# The levelling transfer function of a scanner

A scanner exposes each point of a wafer during the time that the point takes to cross an illuminated slit. To follow the wafer surface along the scan, the stage has two degrees of freedom, height and tilt. For a sinusoidal topography we define the levelling transfer function $T$ as the factor by which the height at a point must be multiplied to give the defocus at that point, averaged over its exposure. We derive $T$, find its limits for long and short periods, and carry the result into a linewidth budget.

## Premises and conventions

Let $y$ be the coordinate along the scan, fixed in the wafer, and let $h(y)$ be the height of the surface to be exposed, counted positive upward. The derivation rests on four premises.

1. **Topography.** The height $h$ is continuous, does not change during the exposure and does not depend on the coordinate across the scan. Tilts are treated to first order in the angle, so that a tilt adds a linear function of $y$ to the height and displaces no point sideways.
2. **Slit.** The slit has width $s$ along the scan. Its intensity is uniform over that width, constant in time and zero outside. Its centre moves over the wafer at constant speed $v$, so that $y_c=vt$ at time $t$.
3. **Levelling.** The focal surface is a plane. At each instant the stage brings into that plane the straight line that fits $h$ over the slit in the least-squares sense, with uniform weight. The height is known without error, and the stage follows without lag.
4. **Complete passage.** Each point considered crosses the whole slit, and $h$ is defined over the whole slit throughout that passage.

Position within the slit is measured by

$$
\xi=\frac{2(y-y_c)}{s},\qquad -1\le\xi\le1 . \tag{1}
$$

Angle brackets denote the uniform average over this coordinate:

$$
\langle g\rangle=\frac12\int_{-1}^{1}g(\xi)\,d\xi,\qquad
\langle1\rangle=1,\quad\langle\xi\rangle=0,\quad\langle\xi^2\rangle=\frac13 . \tag{2}
$$

Write the fitted line as $a(y_c)+b(y_c)\,\xi$. Here $a$ is its height at the slit centre and $b$ is its rise from the centre to the edge at $\xi=1$, so that its slope is $2b/s$. The defocus $d$ is the height of the surface above this line. When the wafer point $y$ is at slit position $\xi$, the slit centre is at $y_c=y-s\xi/2$, and therefore

$$
d(y,\xi)=h(y)-a\!\left(y-\frac{s\xi}{2}\right)-\xi\,b\!\left(y-\frac{s\xi}{2}\right). \tag{3}
$$

The point is illuminated for a time $s/v$, during which $\xi$ falls from $1$ to $-1$ at the constant rate $2v/s$. By premise 2, equal intervals of $\xi$ then deliver equal doses. The dose-weighted time average over the exposure of the point is thus the average (2), taken at fixed $y$. We define the scan-averaged defocus $M$ and the moving standard deviation $\sigma$ by

$$
M(y)=\langle d(y,\xi)\rangle,\qquad
\sigma^2(y)=\langle d(y,\xi)^2\rangle-M(y)^2 . \tag{4}
$$

## The least-squares line

Hold the slit at a fixed $y_c$ and write $H(\xi)=h(y_c+s\xi/2)$ for the surface under it. Premise 3 requires $a$ and $b$ to minimise

$$
E(a,b)=\left\langle(H-a-b\xi)^2\right\rangle
=\langle H^2\rangle-2a\langle H\rangle-2b\langle\xi H\rangle+a^2+\frac{b^2}{3}.
$$

The term in $ab$ is absent because $\langle\xi\rangle=0$. Completing the two squares gives

$$
E=\langle H^2\rangle-\langle H\rangle^2-3\langle\xi H\rangle^2
+\left(a-\langle H\rangle\right)^2+\frac13\left(b-3\langle\xi H\rangle\right)^2 .
$$

The first three terms do not contain $a$ or $b$, and the last two are non-negative. The unique minimum is therefore at

$$
a=\langle H\rangle,\qquad b=3\langle\xi H\rangle . \tag{5}
$$

The first of these equations makes the residual average to zero over the slit at each instant. That average runs over different wafer points, all referred to one line. The average $M$ in (4) runs over different lines, all referred to one wafer point, so (5) does not force it to vanish.

Equations (3) and (5) are linear in $h$ and have real coefficients. We may therefore calculate with a complex exponential and take the real part afterwards, and the scan-averaged defocus of a sum of sinusoids is the sum of their separate contributions.

## Response to a sinusoid

Take a topography of amplitude $A$, period $P$ and phase $\varphi$:

$$
h(y)=A\cos\theta=\operatorname{Re}\left(Ae^{i\theta}\right),\qquad
\theta=\frac{2\pi y}{P}+\varphi .
$$

Let $\theta_c$ be the value of $\theta$ at the slit centre. By (1),

$$
\theta=\theta_c+q\xi,\qquad q=\frac{\pi s}{P}, \tag{6}
$$

so $q$ is the phase that the topography gains over half the slit. The averages that we need are expressed by the spherical Bessel functions

$$
j_0(q)=\frac{\sin q}{q},\qquad
j_1(q)=\frac{\sin q}{q^2}-\frac{\cos q}{q},\qquad
j_2(q)=\frac{3j_1(q)}{q}-j_0(q). \tag{7}
$$

A Bessel function written without an argument is taken at $q$, and a prime on it denotes $d/dq$. Differentiation of (7) gives

$$
j_0'=-j_1,\qquad j_1'=j_0-\frac{2j_1}{q}=\frac{j_0-2j_2}{3}. \tag{8}
$$

Direct integration gives $\langle e^{iq\xi}\rangle=\sin q/q$. Each derivative with respect to $q$ brings down a factor $i\xi$ inside the average, so that (8) yields

$$
\langle e^{iq\xi}\rangle=j_0,\qquad
\langle\xi e^{iq\xi}\rangle=ij_1,\qquad
\langle\xi^2e^{iq\xi}\rangle=\frac{j_0-2j_2}{3}. \tag{9}
$$

The averages with $e^{-iq\xi}$ are the complex conjugates of these.

**Motion of the stage.** In complex form the surface under the slit is $H=Ae^{i\theta_c}e^{iq\xi}$. Equations (5) and (9) give the complex coefficients $Aj_0e^{i\theta_c}$ and $3iAj_1e^{i\theta_c}$, whose real parts are

$$
a=Aj_0\cos\theta_c,\qquad b=-3Aj_1\sin\theta_c . \tag{10}
$$

The height and the tilt thus oscillate with the period of the topography, a quarter of a cycle apart.

**Defocus of one point.** We now fix $y$, and with it $\theta$. The phase at the slit centre becomes $\theta_c=\theta-q\xi$, and the fitted line, evaluated at the point, has the complex height $Ae^{i\theta}e^{-iq\xi}(j_0+3ij_1\xi)$. Subtracting it from $Ae^{i\theta}$, as (3) prescribes, gives

$$
d=\operatorname{Re}\left[Ae^{i\theta}D(\xi)\right],\qquad
D(\xi)=1-e^{-iq\xi}\left(j_0+3ij_1\xi\right). \tag{11}
$$

**Average over the scan.** The conjugates of (9) give

$$
\langle D\rangle=1-j_0\langle e^{-iq\xi}\rangle-3ij_1\langle\xi e^{-iq\xi}\rangle
=1-j_0\,j_0-3ij_1(-ij_1).
$$

Since $i(-i)=1$, this average is real. The scan-averaged defocus is consequently a copy of the topography with no shift of phase:

$$
\boxed{\;M(y)=T(q)\,h(y),\qquad T(q)=1-j_0(q)^2-3j_1(q)^2,\qquad q=\frac{\pi s}{P}\;} \tag{12}
$$

Each Bessel function enters twice, once from the fit over the slit and once from the average over the exposure. The scan speed has dropped out, and the slit width and the period enter through their ratio.

The term $j_0^2$ is the fraction removed by the height adjustment, and $3j_1^2$ is the fraction removed by the tilt. If the tilt is held at $b=0$, the minimum of $E$ remains at $a=\langle H\rangle$, and the same steps give the transfer function for height control alone:

$$
T_0(q)=1-j_0(q)^2 . \tag{13}
$$

## Properties of the transfer function

### Bounds

Multiplication by $e^{iq\xi}$ does not change a modulus, so $|D|=|e^{iq\xi}-j_0-3ij_1\xi|$. Expanding the square and using (2) and (9),

$$
\langle|D|^2\rangle=1-2\left(j_0^2+3j_1^2\right)+\left(j_0^2+9j_1^2\langle\xi^2\rangle\right)
=1-j_0^2-3j_1^2=T . \tag{14}
$$

For $q>0$ the function $e^{iq\xi}$ is not linear in $\xi$, so $D$ does not vanish identically and $T>0$. For $T$ to reach 1, both $j_0$ and $j_1$ would have to vanish. By (7) this would require $\sin q=\cos q=0$, which is impossible. Hence $0<T<1$ at every finite period: levelling reduces the amplitude of the scan-averaged defocus, but neither removes it nor reverses its sign.

### Long periods

Inserting the power series of the sine and cosine into (7) gives

$$
j_0=1-\frac{q^2}{3!}+\frac{q^4}{5!}-\dots,\qquad
j_1=\frac q3-\frac{q^3}{30}+\dots
$$

The two removed fractions are then

$$
j_0^2=1-\frac{q^2}{3}+\frac{2q^4}{45}+O(q^6),\qquad
3j_1^2=\frac{q^2}{3}-\frac{q^4}{15}+O(q^6).
$$

Height control alone leaves $T_0=q^2/3+O(q^4)$. The tilt cancels this quadratic term. The coefficient of $q^4$ in $T$ is $\frac1{15}-\frac2{45}=\frac1{45}$, and so

$$
T=\frac{q^4}{45}+O(q^6),\qquad\text{that is,}\qquad
T\simeq\frac{\pi^4}{45}\left(\frac sP\right)^4\quad(q\ll1). \tag{15}
$$

In this limit, halving the slit width divides the scan-averaged defocus by 16.

The limiting form is also an upper bound for every $q$. Differentiating (12) with the help of (8) and (7) gives

$$
\frac{dT}{dq}=2j_0j_1-6j_1\left(j_0-\frac{2j_1}{q}\right)=4j_1j_2 . \tag{16}
$$

Poisson's integral representation of the spherical Bessel functions reads, in our notation,

$$
j_1=\frac q2\left\langle(1-\xi^2)\cos q\xi\right\rangle,\qquad
j_2=\frac{q^2}{8}\left\langle(1-\xi^2)^2\cos q\xi\right\rangle .
$$

Because $|\cos q\xi|\le1$, $\langle1-\xi^2\rangle=\frac23$ and $\langle(1-\xi^2)^2\rangle=\frac8{15}$, it follows that $|j_1|\le q/3$ and $|j_2|\le q^2/15$. Thus $dT/dq\le4q^3/45$, and integration from $T(0)=0$ gives $T\le q^4/45$.

### Short periods

Substituting (7) into (12) and collecting powers of $q$ gives the removed fraction in elementary functions:

$$
1-T=\frac{2+\cos2q}{q^2}-\frac{3\sin2q}{q^3}+\frac{3\sin^2q}{q^4}. \tag{17}
$$

A bound without oscillating terms follows from $j_0^2\le q^{-2}$ and from the Cauchy–Schwarz inequality applied to (7), which gives $j_1^2\le q^{-2}+q^{-4}$. Together these yield

$$
1-T\le\frac{4}{q^2}+\frac{3}{q^4}. \tag{18}
$$

Hence $T\to1$ as $P/s\to0$: in this limit the whole topography appears as scan-averaged defocus.

### The half-correction period

From (7) and (8) one finds $(q^2j_1)'=q^2j_0$ and $(q^3j_2)'=q^3j_1$, and both products vanish at $q=0$. Since $j_0>0$ for $0<q<\pi$, the first relation makes $j_1$ positive on that interval, and the second then does the same for $j_2$. By (16), $T$ increases strictly there.

For $q\ge\pi$, the bound (18) keeps $1-T$ at or below 0.436, which is less than one half. The equation $T=\frac12$ therefore has a single positive root $q_{1/2}$, and it lies below $\pi$. Numerical solution gives $q_{1/2}$ = 2.68, which corresponds to a period $P_{1/2}=\pi s/q_{1/2}$ of 1.17 slit widths. Levelling removes more than half of the amplitude at longer periods and less than half at shorter ones.

The period in units of the slit width, $P/s=\pi/q$, is varied in the figure, which compares $T$ on logarithmic axes with its upper bound, the smaller of $q^4/45$ and 1, and with $T_0$ for height control alone. At long periods $T$ approaches the bound and falls as $(s/P)^4$, whereas $T_0$ falls only as $(s/P)^2$. Towards shorter periods $T$ rises through $\frac12$ at $P/s$ = 1.17, and well below the slit width both functions are close to 1, so that neither height nor tilt removes much of the topography.

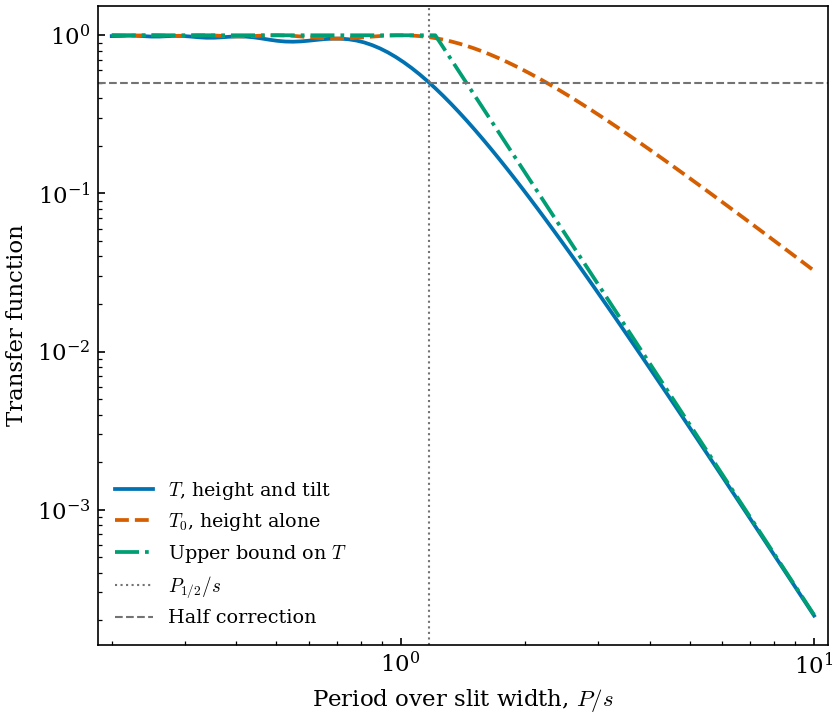

## The same result in real space

The origin of the fourth power in (15) can be traced by writing $M$ for an arbitrary topography. Insert (5) into (3), with $\xi'$ as the integration variable of the fit, and average over $\xi$:

$$
M(y)=h(y)-\frac14\int_{-1}^{1}\!\int_{-1}^{1}(1+3\xi\xi')\,
h\!\left(y+\frac s2(\xi'-\xi)\right)d\xi'\,d\xi .
$$

Replace $\xi'$ by $r=(\xi'-\xi)/2$, so that $d\xi'=2\,dr$. Then

$$
M(y)=h(y)-\int_{-1}^{1}K(r)\,h(y+rs)\,dr . \tag{19}
$$

The kernel $K$ is even, because exchanging $\xi$ and $\xi'$ reverses $r$ and leaves the weight $1+3\xi\xi'$ unchanged. For $r\ge0$ the variable $\xi$ runs from $-1$ to $1-2r$. With $\eta=\xi+r$ we have $\xi\xi'=\eta^2-r^2$, and

$$
K(r)=\frac12\int_{-(1-r)}^{1-r}\left(1-3r^2+3\eta^2\right)d\eta
=(1-r)(1-3r^2)+(1-r)^3 .
$$

Multiplying out and using the evenness,

$$
K(r)=2\left(1-2|r|+|r|^3\right),\qquad|r|\le1 . \tag{20}
$$

The odd moments of $K$ vanish. The even moments are

$$
m_n=\int_{-1}^{1}r^nK(r)\,dr=4\left(\frac1{n+1}-\frac2{n+2}+\frac1{n+4}\right),
$$

which gives $m_0=1$, $m_2=0$ and $m_4=-\frac1{30}$. If $h$ is a polynomial of degree five or less, its Taylor expansion about $y$ terminates, and (19) becomes

$$
M(y)=-\frac{m_4s^4}{4!}\,\frac{d^4h}{dy^4}=\frac{s^4}{30\cdot4!}\,\frac{d^4h}{dy^4}. \tag{21}
$$

Any topography up to a cubic therefore leaves no scan-averaged defocus. For a sinusoid, $s^4\,d^4h/dy^4=(2q)^4h$, and the same leading term gives $M=q^4h/45$, in agreement with (15).

A parabola $h=Cy^2/2$ shows how a straight line can achieve this. Under the slit its non-linear part is $Cs^2\xi^2/8$, which by (5) is fitted by the constant $Cs^2/24$. The residual is

$$
d=\frac{Cs^2}{8}\left(\xi^2-\frac13\right)
$$

wherever the slit stands. Each point passes through this whole residual profile, whose average is zero. Its mean square is not zero: from $\langle(\xi^2-\frac13)^2\rangle=\frac4{45}$ we obtain $\sigma=|C|s^2/(4\sqrt{45})$. Curvature thus produces a defocus that varies during the exposure even though $M=0$.

## Defocus variation during the exposure

Return to the sinusoid. For any complex $Z$, $(\operatorname{Re}Z)^2=\frac12(|Z|^2+\operatorname{Re}Z^2)$. To apply this to (11) we need $\langle|D|^2\rangle$, which is given by (14), and $U=\langle D^2\rangle$. Squaring $D$ and using $\langle D\rangle=T$ for the cross term,

$$
U=1-2(1-T)+\left\langle e^{-2iq\xi}\left(j_0^2+6ij_0j_1\xi-9j_1^2\xi^2\right)\right\rangle .
$$

The conjugates of (9), taken at the argument $2q$, evaluate the last average:

$$
U=2T-1+\left(j_0^2-3j_1^2\right)j_0(2q)+6j_0j_1\,j_1(2q)+6j_1^2\,j_2(2q). \tag{22}
$$

Since $U$ is real, the mean-square defocus at a point is

$$
\langle d^2\rangle=\frac{A^2}{2}\left(T+U\cos2\theta\right). \tag{23}
$$

Let an overbar denote the average over one period of the topography. The term in $\cos2\theta$ then drops out, and (4) and (12) give

$$
\overline{\langle d^2\rangle}=\frac{A^2}{2}\,T,\qquad
\overline{M^2}=\frac{A^2}{2}\,T^2,\qquad
\overline{\sigma^2}=\frac{A^2}{2}\,T(1-T). \tag{24}
$$

The one function $T$ thus fixes both parts of the focus error. A fraction $T$ of the total mean square is scan-averaged defocus, and the remaining fraction $1-T$ is variation during the exposure. The variation is the larger part for $P>P_{1/2}$, and the scan-averaged defocus is the larger part for $P<P_{1/2}$.

No other motion of height and tilt with period $P$ gives a smaller total mean square. At fixed $\xi$, the change of variable from $y$ to $y_c=y-s\xi/2$ leaves an average over one period unchanged. For any such motion, therefore, $\overline{\langle d^2\rangle}$ equals the average of $E(a,b)$ over $y_c$. The choice (5) minimises $E$ at each $y_c$, and hence minimises that average.

## Contribution to the linewidth budget

To convert defocus into linewidth we add a fifth premise. The defocus $\delta$ is the same across one printed feature, the intensity profile of the feature has the form $I_0+I_2\delta^2$, and the linewidth responds linearly to the change in the dose profile caused by the second term. We allow a constant focus offset $f$, so that $\delta=f+d$.

The dose profile accumulated in the scan is $(s/v)(I_0+I_2\langle\delta^2\rangle)$. The linewidth change from best focus is therefore $\Delta w=\kappa\langle\delta^2\rangle$, where the constant $\kappa$ belongs to the feature and the process. Expanding $\langle\delta^2\rangle=f^2+2fM+\langle d^2\rangle$ and inserting (12) and (23),

$$
\Delta w=\kappa\left[f^2+\frac{A^2T}{2}+2fAT\cos\theta+\frac{A^2U}{2}\cos2\theta\right]. \tag{25}
$$

The first two terms shift all linewidths equally. The third is a modulation with the period of the topography, and the fourth is a modulation with half that period. The two cosines are orthogonal over a period and each has mean square $\frac12$, so the standard deviation of the linewidth along the scan is

$$
\sigma_w=|\kappa|\sqrt{2f^2A^2T^2+\frac{A^4U^2}{8}} . \tag{26}
$$

A dose correction that shifts all linewidths equally can cancel the first two terms of (25), but leaves $\sigma_w$ unchanged. Setting $f=0$ removes the modulation of period $P$ and minimises $\sigma_w$. For a stage held at $a=b=0$, equation (11) is replaced by $D=1$, so the case without levelling follows from (24)–(26) with $T=U=1$.

## Numerical illustration: chuck burls under the slit

Consider a wafer resting on a chuck whose burls have a period of $P$ = 2.5 mm along the scan, exposed through a slit of width $s$ = 8 mm. We model the imprint of the burls on the upper surface as a single sinusoid of that period, uniform across the scan, with an assumed amplitude $A$ = 10 nm. For the linewidth we take an assumed coefficient $\kappa$ = 0.001 nm⁻¹ and an assumed focus offset $f$ = 20 nm. The defocus and linewidth values below belong to this model.

The slit spans 3.2 periods, so $q$ = 10.05. Equation (7) gives $j_0$ = −0.0585 and $j_1$ = 0.0747. By (10), the height of the fitted line oscillates with an amplitude of 0.585 nm, and its rise from slit centre to slit edge with an amplitude of 2.24 nm.

The height adjustment removes 0.342 % of the topography from the scan-averaged defocus, and the tilt removes a further 1.67 %. Equation (12) therefore gives

$T$ = 0.9799,

compared with $T_0$ = 0.9966 for height control alone. The total removed fraction, 2.01 %, lies within the bound of 3.99 % set by (18). The half-correction period of this slit is 9.39 mm, more than three times the burl period. For levelling to remove half of the burl amplitude from the scan-averaged defocus, so that $T=\frac12$, the slit would have to be narrowed to 2.13 mm.

Equation (22) gives $U$ = 0.9578, and (24)–(26) then yield the following budget.

| Quantity | Without levelling | With height and tilt |
|---|---|---|
| Amplitude of scan-averaged defocus (nm) | 10.00 | 9.80 |
| Root-mean-square of $M$ (nm) | 7.07 | 6.93 |
| Root-mean-square of $\sigma$ (nm) | 0 | 0.99 |
| Total root-mean-square defocus (nm) | 7.07 | 7.00 |
| Linewidth amplitude at period $P$ (nm) | 0.400 | 0.392 |
| Linewidth amplitude at period $P/2$ (nm) | 0.0500 | 0.0479 |
| Linewidth standard deviation $\sigma_w$ (nm) | 0.285 | 0.279 |

Levelling lowers $\sigma_w$ by 2.0 %, and no other motion of height and tilt with the burl period brings the total root-mean-square defocus below 7.00 nm. Removing the focus offset, with the same slit and the same topography, lowers $\sigma_w$ from 0.279 nm to 0.0339 nm, a factor of 8.2. In this model, centring the focus reduces the burl contribution to linewidth variation by more than levelling does.